# The effective orbital Landé factor of V³⁺ in an octahedral oxide

Inside an orbital triplet of a cubic site, the orbital angular momentum $\mathbf L$ acts as a multiple $a\,\mathbf l$ of an angular momentum with $l=1$, like that of an atomic P state. This is the T–P isomorphism, and $a$ is the effective orbital Landé factor. The problem below derives $a$ for the $^3T_1$ ground term of V³⁺ and uses it to find the spin–orbit levels, the $g$ factor and the magnetic moment.

## Problem

A V³⁺ ion, configuration $3d^2$, sits at the centre of a rigid, regular octahedron of oxide ions. Describe it by a model with the assumed parameters below. All numerical results belong to this model. Energies, including $k_BT$, are quoted as wavenumbers, that is, divided by $hc$.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Cubic field parameter | $Dq$ | 1800 cm⁻¹ |
| Racah parameter | $B$ | 650 cm⁻¹ |
| One-electron spin–orbit constant | $\zeta$ | 200 cm⁻¹ |

The model has four premises.

1. The electrons occupy pure $d$ orbitals. The cubic field puts the three $t_2$ orbitals at $-4Dq$ and the two $e$ orbitals at $+6Dq$.
2. The states kept are those of the spin-triplet terms $^3F$ and $^3P$. Electron repulsion places $^3P$ at $15B$ above $^3F$, which is the zero of energy.
3. The spin–orbit coupling $\zeta(\mathbf L_1\cdot\mathbf S_1+\mathbf L_2\cdot\mathbf S_2)$ and the Zeeman energy $\mu_BB_0(L_z+2S_z)$ in a magnetic field $B_0$ along $z$ are projected on the lowest orbital triplet. This presupposes that both, and also $k_BT$, are small compared with the gap $\Delta$ to the next orbital level. The spin $g$ factor is set to 2.
4. The ions are independent, and the magnetic field is weak enough for the induced moment to be linear in $B_0$.

**(a)** Show that $\mathbf L$ projected on a $T_1$ or $T_2$ triplet equals $a\,\mathbf l$, and find $a$ for the $T_2$ triplet of a D term.

**(b)** Find the two orbital triplets of $^3F$ and their values of $a$.

**(c)** Include the mixing of $^3F$ with $^3P$. Find $a$ for the ground term, its limits in weak and strong cubic field, and its value in the model.

**(d)** Find the spin–orbit levels of the ground term and their $g$ factors.

**(e)** Find the effective magnetic moment at 20 K, 77 K and 300 K.

**(f)** Apply the same projection to the $^4T_1$ term of a high-spin $d^7$ ion and find $g$ for its ground doublet.

## Solution

### Conventions

Angular momenta are in units of $\hbar$, and $x$, $y$, $z$ are the fourfold axes of the octahedron. All states have even parity, so we use the labels of the rotation group $O$ and omit the parity subscript. We use Condon–Shortley phases,

$$L_\pm|L,M\rangle=\sqrt{L(L+1)-M(M\pm1)}\;|L,M\pm1\rangle ,\qquad L_\pm=L_x\pm iL_y .$$

The three members of a cubic triplet are written $|\tilde1\rangle$, $|\tilde0\rangle$ and $|{-\tilde1}\rangle$. The tilde marks an eigenvalue of the effective operator $l_z$, as distinct from an eigenvalue $M$ of the true $L_z$.

### (a) The isomorphism

The three components of $\mathbf L$ transform as $T_1$. The products that govern their matrix elements inside a triplet are

$$T_1\otimes T_1=T_2\otimes T_2=A_1\oplus E\oplus T_1\oplus T_2 .$$

The representation $T_1$ occurs once. By the Wigner–Eckart theorem for the point group, the matrices of any $T_1$ operator inside the triplet are therefore fixed up to one common factor.

An atomic P state is a $T_1$ triplet, so the $l=1$ angular momentum matrices are one such set for $T_1$. They also serve for $T_2=A_2\otimes T_1$. Its rotation matrices can be chosen as those of $T_1$ times the character $\pm1$ of $A_2$, and this sign appears twice, and cancels, when an operator is rotated. With $\Pi$ the projector on the triplet, we have in both cases

$$\Pi\,\mathbf L\,\Pi=a\,\mathbf l . \tag{1}$$

The factor $a$ is real because both operators are Hermitian. The projected components $\Lambda_k=\Pi L_k\Pi$ obey $[\Lambda_x,\Lambda_y]=ia\Lambda_z$. This relation holds in any basis, so the sign of $a$ cannot be changed by relabelling the states.

Since $l_z|\tilde1\rangle=|\tilde1\rangle$ and $l_+|\tilde0\rangle=\sqrt2\,|\tilde1\rangle$, there are two ways to read off $a$:

$$a=\langle\tilde1|L_z|\tilde1\rangle=\frac{1}{\sqrt2}\langle\tilde1|L_+|\tilde0\rangle . \tag{2}$$

For a D term, the $E$ states are $|2,0\rangle$ and $(|2,2\rangle+|2,-2\rangle)/\sqrt2$. The remaining three states form $T_2$:

$$|\tilde1\rangle=|2,-1\rangle,\qquad |\tilde0\rangle=\frac{|2,2\rangle-|2,-2\rangle}{\sqrt2},\qquad |{-\tilde1}\rangle=-|2,1\rangle .$$

Here $L_z|\tilde1\rangle=-|\tilde1\rangle$ and $L_+|\tilde0\rangle=-\sqrt2\,|\tilde1\rangle$. Both forms of Eq. (2) give

$$a(T_2\text{ of D})=-1 .$$

### (b) The triplets of the F term

A single $d$ electron is a D term, with the $e$ and $t_2$ orbitals just listed. Premise 1 then fixes the one-electron potential $v$ in the basis $|m\rangle$:

$$v_{0,0}=6Dq,\qquad v_{\pm1,\pm1}=-4Dq,\qquad v_{\pm2,\pm2}=Dq,\qquad v_{2,-2}=v_{-2,2}=5Dq .$$

The other elements vanish.

A spin triplet of two electrons has an antisymmetric orbital part. Define

$$[m_1,m_2]=\frac{|m_1\rangle|m_2\rangle-|m_2\rangle|m_1\rangle}{\sqrt2}=-[m_2,m_1].$$

There are ten such states, seven for F and three for P. The state $[2,1]$ has $M=3$ and belongs to F. Repeated use of $L_-$ gives

$$|3,3\rangle=[2,1],\qquad |3,2\rangle=[2,0],$$

$$|3,1\rangle=\sqrt{\tfrac35}\,[2,-1]+\sqrt{\tfrac25}\,[1,0],\qquad |3,0\rangle=\sqrt{\tfrac15}\,[2,-2]+\sqrt{\tfrac45}\,[1,-1].$$

The P states are the orthogonal combinations

$$|1,1\rangle=\sqrt{\tfrac25}\,[2,-1]-\sqrt{\tfrac35}\,[1,0],\qquad |1,0\rangle=\sqrt{\tfrac45}\,[2,-2]-\sqrt{\tfrac15}\,[1,-1].$$

The states of negative $M$ follow on replacing each $[m_1,m_2]$ by $[-m_2,-m_1]$.

The cubic field $V=v(1)+v(2)$ acts on each electron in turn:

$$V[1,-1]=-8Dq\,[1,-1],\qquad V[2,-2]=2Dq\,[2,-2],\qquad V[1,0]=2Dq\,[1,0],$$

$$V[2,-1]=-3Dq\,[2,-1]-5Dq\,[-1,-2],$$

$$V[-1,-2]=-3Dq\,[-1,-2]-5Dq\,[2,-1],$$

$$V[2,0]=7Dq\,[2,0]-5Dq\,[0,-2].$$

The same replacement of indices gives the remaining cases. Because $V$ changes $M$ by 0 or $\pm4$, its matrix splits into blocks. In the bases $(|3,0\rangle,|1,0\rangle)$ and $(|3,2\rangle,|3,-2\rangle)$ they are, respectively,

$$Dq\begin{pmatrix}-6&4\\4&0\end{pmatrix},\qquad Dq\begin{pmatrix}7&-5\\-5&7\end{pmatrix}. \tag{3}$$

In the basis $(|3,\pm1\rangle,|3,\mp3\rangle,|1,\pm1\rangle)$, for either choice of signs, the block is

$$Dq\begin{pmatrix}-1&-\sqrt{15}&-\sqrt6\\-\sqrt{15}&-3&-\sqrt{10}\\-\sqrt6&-\sqrt{10}&0\end{pmatrix}. \tag{4}$$

First diagonalise $V$ within F. The state $|3,0\rangle$ has energy $-6Dq$. The second matrix in Eq. (3) has eigenvalues $2Dq$ and $12Dq$. The upper left $2\times2$ part of Eq. (4) has eigenvalues $-6Dq$ and $2Dq$, and it occurs twice. We thus find a triplet at $-6Dq$, a triplet at $2Dq$ and a singlet at $12Dq$.

Under $O$, an F term reduces to $A_2\oplus T_1\oplus T_2$ and a P term is $T_1$. A cubic potential cannot connect different representations, and Eq. (3) connects the triplet at $-6Dq$ with P. That triplet is therefore $T_1$, with states

$$|F,\pm\tilde1\rangle=-\sqrt{\tfrac38}\,|3,\pm1\rangle-\sqrt{\tfrac58}\,|3,\mp3\rangle,\qquad |F,\tilde0\rangle=|3,0\rangle .$$

The first form of Eq. (2) gives

$$a(T_1\text{ of F})=\tfrac38(1)+\tfrac58(-3)=-\tfrac32 .$$

The second form confirms the phases: $L_+|3,0\rangle=\sqrt{12}\,|3,1\rangle$, so $a=-\sqrt{3/8}\,\sqrt{12}/\sqrt2=-3/2$.

The triplet at $2Dq$ is $T_2$, with states

$$|\pm\tilde1\rangle=\sqrt{\tfrac58}\,|3,\mp1\rangle-\sqrt{\tfrac38}\,|3,\pm3\rangle,\qquad |\tilde0\rangle=\frac{|3,2\rangle+|3,-2\rangle}{\sqrt2},$$

and therefore

$$a(T_2\text{ of F})=\tfrac58(-1)+\tfrac38(3)=+\tfrac12 .$$

For the P term, $|P,\tilde m\rangle=|1,m\rangle$ and $\mathbf L$ is $\mathbf l$ itself, so $a=1$.

### (c) Mixing of F and P

Equation (3) gives $\langle F,\tilde0|V|P,\tilde0\rangle=4Dq$. Equation (4) gives the same element for the other two members:

$$\langle F,\pm\tilde1|V|P,\pm\tilde1\rangle=\left(\sqrt{\tfrac38}\sqrt6+\sqrt{\tfrac58}\sqrt{10}\right)Dq=4Dq .$$

With the electron repulsion added, each pair $(|F,\tilde m\rangle,|P,\tilde m\rangle)$ has the Hamiltonian

$$H=\begin{pmatrix}-6Dq&4Dq\\4Dq&15B\end{pmatrix}.$$

Its eigenvalues are

$$E_\pm=\tfrac12\left(15B-6Dq\pm W\right),\qquad W=\sqrt{(15B+6Dq)^2+64Dq^2}.$$

For $Dq>0$ the lower root lies below $-6Dq$, and hence below $^3T_2$ and $^3A_2$. It is the $^3T_1$ ground term, with orbital states

$$|\tilde m\rangle=\cos t\,|F,\tilde m\rangle-\sin t\,|P,\tilde m\rangle,\qquad \tan2t=\frac{8Dq}{15B+6Dq}, \tag{5}$$

where $0\le t<\pi/4$.

The operator $\mathbf L$ commutes with $\mathbf L^2$, so it has no matrix elements between F and P. The factors of the two terms therefore add with the weights $\cos^2t$ and $\sin^2t$. Using $\cos2t=(15B+6Dq)/W$, we obtain

$$\boxed{a=-\tfrac32\cos^2t+\sin^2t=-\frac14-\frac54\,\frac{15B+6Dq}{W}} \tag{6}$$

As $Dq/B$ grows from zero to infinity, $\tan2t$ rises monotonically from 0 to $4/3$. In the weak-field limit $t=0$ and $a=-3/2$. In the strong-field limit $t$ tends to $t_\infty$, with $\tan t_\infty=1/2$ and $\sin^2t_\infty=1/5$, so that

$$a\to-\tfrac32\cdot\tfrac45+\tfrac15=-1 .$$

**Numbers.** The data give $15B+6Dq$ = 20550 cm⁻¹ and $8Dq$ = 14400 cm⁻¹, so $W$ = 25093 cm⁻¹. The units cancel in Eq. (5), leaving $\tan2t$ = 0.7007 and $t$ = 17.51°. The weight of P in the ground term is $\sin^2t$ = 0.0905, and Eq. (6) gives

**$a$ = -1.274.**

The ground term lies at $E_-$ = -13072 cm⁻¹. The next level is $^3T_2$ at $2Dq$ = 3600 cm⁻¹, below the upper $^3T_1$ at $E_+$ = 12022 cm⁻¹. The gap of premise 3 is thus $\Delta=2Dq-E_-$ = 16672 cm⁻¹.

**The same state in terms of configurations.** Put $\delta=t_\infty-t$ and insert the expansions of $|3,0\rangle$ and $|1,0\rangle$ in Eq. (5):

$$|\tilde0\rangle=\cos\delta\,[1,-1]+\sin\delta\,[2,-2].$$

The state $[1,-1]$ has both electrons in $t_2$ orbitals, and $[2,-2]$ has one in $t_2$ and one in $e$. In terms of $\delta$, Eq. (6) reads

$$a=-\cos^2\delta+\tfrac12\sin^2\delta-\sin2\delta .$$

The last term is linear in the amplitude of the $t_2e$ configuration, whereas the weight of that configuration is quadratic. In the model the weight $\sin^2\delta$ is 2.5%, yet the last term contributes -0.311 to $a$.

### (d) Spin–orbit levels and g factors

Write the spin–orbit operator as

$$\zeta(\mathbf L_1\cdot\mathbf S_1+\mathbf L_2\cdot\mathbf S_2)=\frac\zeta2\,\mathbf L\cdot\mathbf S+\frac\zeta2\,(\mathbf L_1-\mathbf L_2)\cdot(\mathbf S_1-\mathbf S_2).$$

The difference $\mathbf S_1-\mathbf S_2$ is odd under exchange of the two spins, while the spin-triplet functions are even. The second term therefore has no matrix elements among the states of premise 2. What remains is $\lambda\,\mathbf L\cdot\mathbf S$ with $\lambda=\zeta/2$. By Eq. (1), the nine states of the ground term have the effective Hamiltonian

$$H_{\rm eff}=a\lambda\,\mathbf l\cdot\mathbf S+\mu_BB_0\,G,\qquad G=a\,l_z+2S_z . \tag{7}$$

Introduce the effective total angular momentum $\mathbf J=\mathbf l+\mathbf S$. At $B_0=0$ the levels are

$$E_J=\frac{a\lambda}{2}\left[J(J+1)-2-S(S+1)\right]. \tag{8}$$

For $S=1$ this gives $a\lambda$, $-a\lambda$ and $-2a\lambda$ for $J=2$, 1 and 0. Since $a<0$ and $\lambda>0$, the quintet $J=2$ is lowest. With $\varepsilon=-a\lambda$, the $J=1$ level lies $2\varepsilon$ above it and the $J=0$ level lies $3\varepsilon$ above it.

To find the $g$ factors, split the Zeeman operator as

$$G=g\,J_z+b\,K,\qquad K=S_z-l_z,\qquad g=1+\frac a2,\qquad b=1-\frac a2 . \tag{9}$$

Both coupled angular momenta equal 1, so the state $|J,M_J\rangle$ acquires the factor $(-1)^J$ when they are exchanged. The operator $K$ is odd under this exchange and has no matrix elements within a level. The first-order Zeeman energy is therefore $g\mu_BB_0M_J$, with the same $g=1+a/2$ for $J=2$ and $J=1$. The negative orbital part opposes the spin part, and $g$ runs from $1/4$ in weak cubic field to $1/2$ in strong cubic field.

**Numbers.** With $\lambda$ = 100 cm⁻¹ we have $\varepsilon$ = 127.4 cm⁻¹ and $b$ = 1.637.

| $J$ | Degeneracy | Energy above the ground level (cm⁻¹) | $g$ |
|---|---|---|---|
| 2 | 5 | 0 | 0.363 |
| 1 | 3 | 255 | 0.363 |
| 0 | 1 | 382 | no first-order splitting |

The total spread satisfies $3\varepsilon/\Delta$ = 0.023, and at 300 K the ratio $k_BT/\Delta$ is 0.013. Both are small, as premise 3 requires.

### (e) The effective magnetic moment

Define $\mu_{\rm eff}$ through the mean moment induced per ion, $\langle\mu_z\rangle=\mu_{\rm eff}^2B_0/(3k_BT)$. The operator $G$ is diagonal within each level, so second-order perturbation theory in $B_0$ gives

$$E_n(B_0)=E_n+\mu_BB_0\,G_{nn}+(\mu_BB_0)^2\sum_{m}\frac{|G_{nm}|^2}{E_n-E_m},$$

where $m$ runs over the states of the other two levels. The moment of state $n$ is $-\partial E_n/\partial B_0$. Its Boltzmann average, taken to first order in $B_0$, is Van Vleck's formula:

$$\frac{\mu_{\rm eff}^2}{\mu_B^2}=\frac3Q\left[\sum_nG_{nn}^2\,p_n+2k_BT\sum_{E_n<E_m}|G_{nm}|^2\,\frac{p_n-p_m}{E_m-E_n}\right]. \tag{10}$$

Here $p_n=e^{-E_n/k_BT}$ and $Q=\sum_np_n$. Measure energies from the ground level and put $x=\varepsilon/k_BT$, so that $Q=5+3e^{-2x}+e^{-3x}$.

The diagonal elements are $gM_J$. The sum of $M_J^2$ is 10 for $J=2$ and 2 for $J=1$, so the first sum in Eq. (10) is $g^2(10+2e^{-2x})$.

The off-diagonal elements come from $bK$. Write the product states as $(\tilde m,M_S)$, on which $K$ has the eigenvalue $M_S-\tilde m$. The coupled states with $M_J=0$ are

$$|J{=}2\rangle=\frac{(1,-1)+2(0,0)+(-1,1)}{\sqrt6},\qquad |J{=}1\rangle=\frac{(1,-1)-(-1,1)}{\sqrt2},$$

$$|J{=}0\rangle=\frac{(1,-1)-(0,0)+(-1,1)}{\sqrt3}.$$

It follows that

$$K\,|J{=}1\rangle=-\sqrt{\tfrac43}\,|J{=}2\rangle-\sqrt{\tfrac83}\,|J{=}0\rangle .$$

For $M_J=1$ the states with $J=2$ and $J=1$ are $[(1,0)\pm(0,1)]/\sqrt2$, and the element of $K$ between them has modulus 1. The same holds for $M_J=-1$. The squared elements of $K$ thus add up to $10/3$ between $J=2$ and $J=1$, across the gap $2\varepsilon$, and to $8/3$ between $J=1$ and $J=0$, across the gap $\varepsilon$. The second term in the bracket of Eq. (10) becomes

$$2b^2\left[\frac{10}{3}\,\frac{1-e^{-2x}}{2x}+\frac83\,\frac{e^{-2x}-e^{-3x}}{x}\right]=\frac{b^2}{3x}\left(10+6e^{-2x}-16e^{-3x}\right).$$

Collecting the terms gives

$$\frac{\mu_{\rm eff}^2}{\mu_B^2}=\frac{3g^2\left(10+2e^{-2x}\right)+\dfrac{b^2}{x}\left(10+6e^{-2x}-16e^{-3x}\right)}{5+3e^{-2x}+e^{-3x}} . \tag{11}$$

For $x\to\infty$ this tends to $6g^2$, which is $g^2J(J+1)$ for the ground quintet. For $x\to0$ it tends to $8+2a^2$, which is $4S(S+1)+a^2l(l+1)$, the sum for uncoupled spin and orbital moments.

**Numbers.** The ratio $x$ is a pure number, formed from $\varepsilon$ and $k_BT$ in cm⁻¹.

| $T$ (K) | $k_BT$ (cm⁻¹) | $x$ | $\mu_{\rm eff}/\mu_B$ |
|---|---|---|---|
| 20 | 13.9 | 9.16 | 1.17 |
| 77 | 53.5 | 2.38 | 1.74 |
| 300 | 208.5 | 0.611 | 2.72 |

All three moments lie below $\sqrt8\,\mu_B$ = 2.83 $\mu_B$, the moment of a free spin $S=1$.

To isolate the effect of the F–P mixing, we keep $\lambda$ fixed and evaluate Eqs. (9) and (11) at the two limiting values of $a$ as well.

| Case | $a$ | $g$ | $\mu_{\rm eff}/\mu_B$ for $x\to\infty$ | $\mu_{\rm eff}/\mu_B$ at 300 K |
|---|---|---|---|---|
| Weak cubic field | $-3/2$ | $1/4$ | 0.612 | 2.708 |
| Model | -1.274 | 0.363 | 0.890 | 2.716 |
| Strong cubic field | $-1$ | $1/2$ | 1.225 | 2.741 |

Between the two limits, $g$ and the low-temperature moment double, while the moment at 300 K changes by 1.2%. In this model the low-temperature moment is therefore the more sensitive measure of $a$.

The moments of the three cases start far apart, at $\sqrt6\,g\,\mu_B$, draw together as the temperature rises, and cross a little above 300 K, which is why they differ so little there. The curves show Eq. (11) against $T$ for $a=-3/2$, for the model value -1.274 and for $a=-1$, all with $\lambda$ = 100 cm⁻¹. The horizontal line marks the moment of a free spin $S=1$.

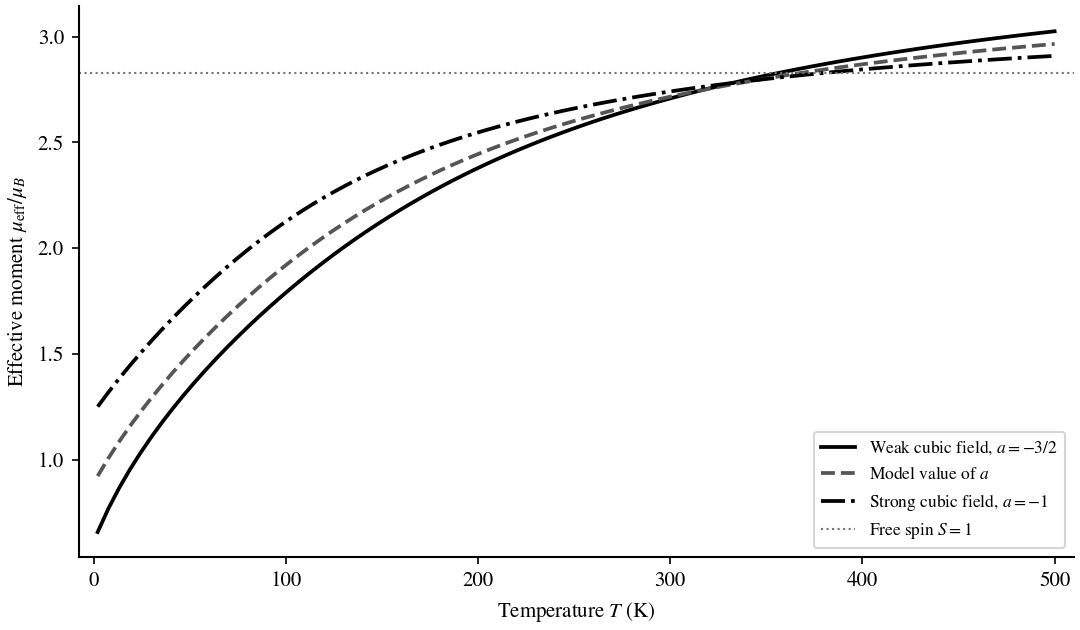

### (f) The quartet term of a high-spin d⁷ ion

Keep the premises, with the quartet terms $^4F$ and $^4P$, separated by $15B$, in place of the triplet terms. In a state with $M_S=3/2$, five spin-up electrons fill a half shell. It has no orbital angular momentum, and its cubic field energy is $3(-4Dq)+2(6Dq)=0$. The two spin-down electrons then pose the orbital problem of parts (b) and (c). The ground term is $^4T_1$, and Eq. (6) gives its $a$ in terms of that ion's $Dq/B$.

In these states the sum of $\zeta L_{iz}S_{iz}$ over the electrons equals $-\zeta L_z/2$. Equating this to $\lambda L_zS_z$ with $S_z=3/2$ gives $\lambda=-\zeta/3$. Now $a\lambda>0$ for $\zeta>0$, so by Eq. (8) the lowest of the levels $J=1/2$, $3/2$ and $5/2$ is the doublet $J=1/2$.

The projection theorem replaces $\mathbf l$ and $\mathbf S$ within a level by their components along $\mathbf J$. Applied to $G$ in Eq. (7), it gives

$$g_J=a\,\frac{J(J+1)+2-S(S+1)}{2J(J+1)}+2\,\frac{J(J+1)-2+S(S+1)}{2J(J+1)} .$$

For $S=1$ both fractions equal $1/2$, which reproduces $g=1+a/2$. For $S=3/2$ and $J=1/2$ they are $-2/3$ and $5/3$, so

$$g_{1/2}=\frac{10-2a}{3}.$$

This equals $13/3$ in weak cubic field and tends to 4 in strong cubic field. In this doublet $\mathbf l$ projects antiparallel to $\mathbf J$, so a negative $a$ raises $g$ above the spin contribution $10/3$. In the V³⁺ quintet $\mathbf l$ projects parallel to $\mathbf J$, and a negative $a$ lowers $g$ from the spin contribution 1 to the model value 0.363.